# How to read a range-of-validity figure: bound spin pairs on a ring

A figure of this type has three jobs: to set a formula beside exact levels, to measure the error, and to mark where the error is acceptable. The example is a ring of $N$ spins 1/2 with nearest-neighbour coupling $J>0$ and anisotropy $\Delta>0$, which multiplies the $S^zS^z$ part. Two spins point down and all the others up. For total momentum $K$, the formula under test puts a bound pair at

$$\frac{E}{J}=-\Delta+\frac{\cos^2(K/2)}{\Delta},$$

measured from the all-up state. It is derived for an infinite chain. How large must a ring be before we may use it?

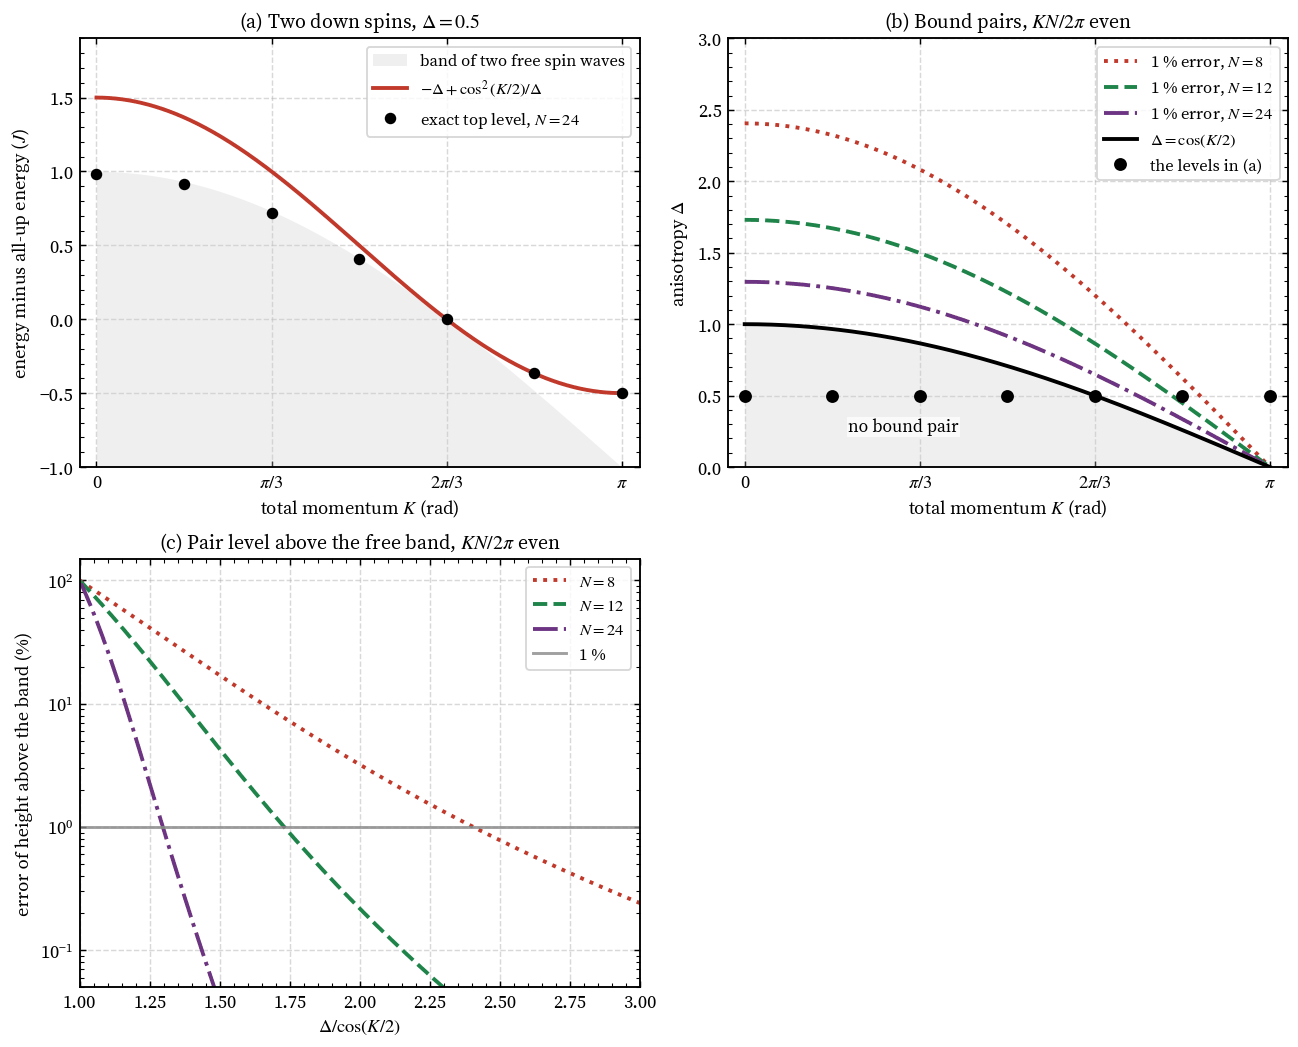

## Step 1: Find where the points join the curve

Start in panel (a) at $K=\pi$ and move left. The black points, from exact diagonalization in the two-down-spin space, follow the red curve until it touches the grey band. From there on they follow the band edge instead. Read the vertical gap between point and curve at $K=\pi/3$: that is the price of using the formula on the wrong side of the contact.

The red curve lies above the band on both sides of the contact, so height alone does not tell you that a pair is bound. Subtract the band's upper edge, $-2\Delta+2\cos(K/2)$, from the formula:

$$\frac{\text{height}}{J}=\frac{[\Delta-\cos(K/2)]^2}{\Delta}.$$

The square hides a sign. In the infinite chain, the pair's amplitude changes by a factor $\cos(K/2)/\Delta$ for each extra site of separation. To the right of the contact this factor is below 1 and the pair holds together. To the left it exceeds 1, the amplitude grows with distance, and the curve describes no bound state.

## Step 2: Check what the error is a percentage of

Panel (c) gives the error of the height above the band, not of the total energy. The choice matters most at the contact. There, in panel (a), the point sits on the curve, yet all three lines in panel (c) climb towards 100 % at the left edge.

Both statements hold. Just past the contact, the formula's height grows as the square of $\Delta-\cos(K/2)$, while the height on a finite ring starts linearly. Both heights are tiny, so the energies agree, but the formula misses nearly all of the small height that is there. If you need the level's position, the contact is harmless; if you need its separation from the band, it is the worst place to be.

## Step 3: Use the horizontal axis to find the cause

One ratio, $x=\Delta/\cos(K/2)$, replaces two variables in panel (c). This works because the relative motion of the two down spins has hopping strength $J\cos(K/2)$ and a neighbour energy set by $J\Delta$; only their ratio shapes the state.

On a ring, the spins can also meet round the back. The infinite-chain formula leaves this out, and the correction should shrink roughly as $x^{-N}$. Test this at $x=2$. Going from $N=8$ to $N=12$ should divide the error by about $2^4=16$. Read the dotted and dashed lines there and take their quotient: it comes out close to that.

Expanding the exact ring condition for a weak tail also supplies the prefactor:

$$\text{relative error}\approx\frac{(x+1)^2}{x^N}.$$

Now you can treat a ring that is not drawn. For $N=16$ and $x=1.5$, the estimate is $6.25/657\approx0.0095$, or just under 1 %. The limit for 16 sites is therefore near $x=1.5$, between the crossings of the green and purple lines with the grey 1 % line.

## Step 4: Turn the crossing into a range

For $N=24$, the purple line crosses 1 % at $x\approx1.30$. The formula is thus good to 1 % of the height when

$$\Delta\gtrsim1.30\cos(K/2)\qquad(N=24).$$

Panel (b) draws this limit as the purple curve, with the safe region above it. The strip between the black and purple curves contains pairs that are bound in the infinite chain but too loosely for this accuracy on 24 sites.

Apply it to $\Delta=0.5$. The condition becomes $\cos(K/2)\lesssim0.385$, so the range runs from $K\approx0.75\pi$ to $\pi$. Count the black points in panel (b) that lie above the purple curve: these are the levels in panel (a) for which the formula passes.

For the other two rings, replace 1.30 by the crossing you read in panel (c). The same number appears at the left end of the matching curve in panel (b), where $\cos(K/2)=1$. If $\Delta$ exceeds it, the formula passes at every momentum covered by the curve.

## Step 5: Keep only the momenta that exist

The limits are drawn as continuous curves, but a ring allows only whole values of $KN/2\pi$, and these limits hold for the even ones. For $N=8$, that leaves $K=0$, $\pi/2$ and $\pi$ between the ends of the axis. At odd values the two tails join with opposite signs, and the error needs its own curve.